\textbf{Question: At what etch depth does a resist mask start to lose its edge?}

I want to etch 1000 nm into thick SiO$_2$ with fluorocarbon ions, through a vertical-walled resist mask. My model assumes a mask height $H=300$ nm, a flat-resist etch rate $V_0=2$ nm/s and a selectivity $S=4$ (oxide rate over flat-resist rate). The budget $SH=1200$ nm looks sufficient, but the mask corner develops a facet. When does that reach the foot?

\textbf{Answer}

Take a steady vertical ion flux $J$ and a wide mask of atom density $n$. The net yield $Y(\theta)$, in atoms per ion, is bounded and depends on the angle $\theta$ between surface normal and vertical alone. Exclude ion reflection, redeposition and isotropic etching. A tilted surface receives the flux $J\cos\theta$, so it recedes along its normal at
\begin{equation}
v_n(\theta)=\frac{J}{n}Y(\theta)\cos\theta. \tag{1}
\end{equation}
The vertical wall therefore stays put, and $V_0=JY(0)/n$. For numbers, assume the model yield
\begin{equation}
Y(\theta)=Y(0)\sec^2\theta\;e^{1-\sec\theta}. \tag{2}
\end{equation}
It peaks at $\sec\theta_m=2$, or $\theta_m=60^\circ$, with $Y_m=4Y(0)/e=1.47\,Y(0)$.

\textbf{A wrong attempt}

Where it meets the wall, the facet has the angle of maximum yield and moves at $v_n(\theta_m)$. It has to descend the height $H$, which supposedly takes
\begin{equation}
t_w=\frac{H}{v_n(\theta_m)}. \qquad\text{(wrong)} \tag{3}
\end{equation}
The oxide depth is then
\begin{equation}
d_w=SV_0t_w=\frac{SH\,Y(0)}{Y_m\cos\theta_m}=1631\ \text{nm}, \qquad\text{(wrong)} \tag{4}
\end{equation}
and your etch appears safe.

\textbf{The symptom}

This depth exceeds $SH$. The facet would arrive after 204 s, although even the flat top is gone after 150 s. The edge cannot outlive the whole mask.

\textbf{The faulty line}

Equation (3) divides a vertical distance by a normal speed. Measured along the facet normal, the distance from corner to foot is $H\cos\theta_m$.

\textbf{The mended derivation}

Let the mask occupy $x\le0$, $0\le z\le H$. A plane of tilt $\theta$ starting through the corner $(0,H)$ obeys
\begin{equation}
x\sin\theta+(z-H)\cos\theta=-v_nt. \tag{5}
\end{equation}
At fixed $x$ it descends at the vertical speed
\begin{equation}
V(\theta)=\frac{v_n}{\cos\theta}=\frac{J}{n}Y(\theta). \tag{6}
\end{equation}
The mask height $h(x,t)$ thus satisfies $\partial_th+V(\theta)=0$ with $\tan\theta=-\partial_xh$. Take the viscosity solution, which for a convex corner is, by Hopf's formula, the lower envelope of these planes:
\begin{equation}
h(x,t)=\min_{0\le\theta<\pi/2}\left[H-x\tan\theta-V(\theta)\,t\right]. \tag{7}
\end{equation}
Since $-x\tan\theta\ge0$, the profile is lowest at the wall. There the minimum selects $\theta_m$, giving $h(0,t)=H-JY_mt/n$. The facet reaches the foot at
\begin{equation}
t_*=\frac{H}{V_0}\frac{Y(0)}{Y_m}, \tag{8}
\end{equation}
when the flat top has lost the fraction $Y(0)/Y_m$ of its height. Edge loss starts at the oxide depth
\begin{equation}
\boxed{d_*=SH\,\frac{Y(0)}{Y_m}}. \tag{9}
\end{equation}
Because $Y_m\ge Y(0)$, this satisfies $d_*\le SH$.

Keeping the foot intact takes a taller mask than the flat-top budget suggests, while the wrong formula (4) asks for less resist than even the flat top loses. The plot shows the mask height that each criterion requires against the oxide depth, for $S=4$ and the yield (2). The line for an intact foot reaches your $H=300$ nm first, at $d_*=815$ nm, short of the 1000 nm target.

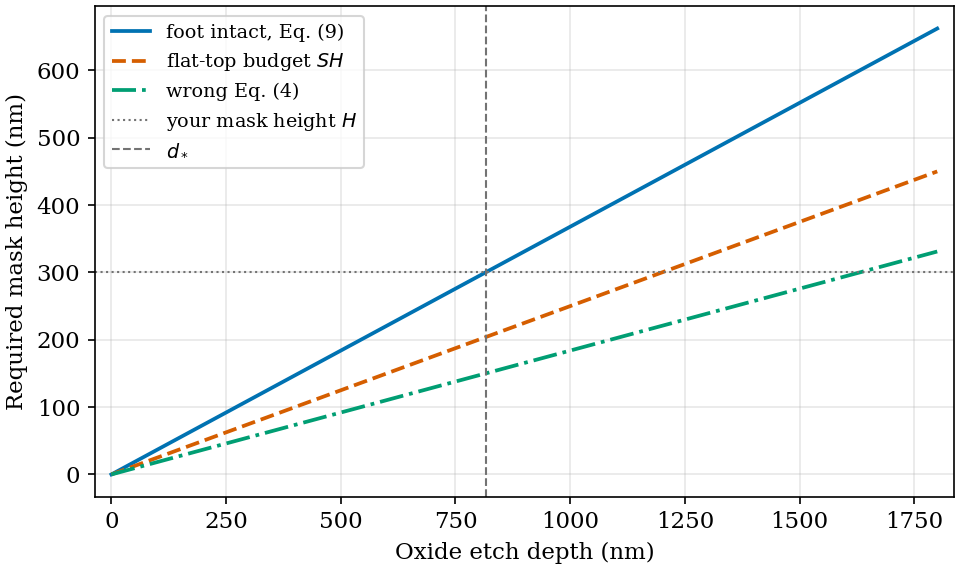

\textbf{Size of the error}

The slip overestimates time and depth by the factor $1/\cos\theta_m$, which is 2 for the yield (2). In your model the edge starts to recede after 102 s, at $d_*=815$ nm instead of 1631 nm. That falls short of your target, although 96 nm of resist remains on the flat top. Reaching 1000 nm with the foot intact requires $H\ge368$ nm, where the wrong formula (4) asks for 184 nm.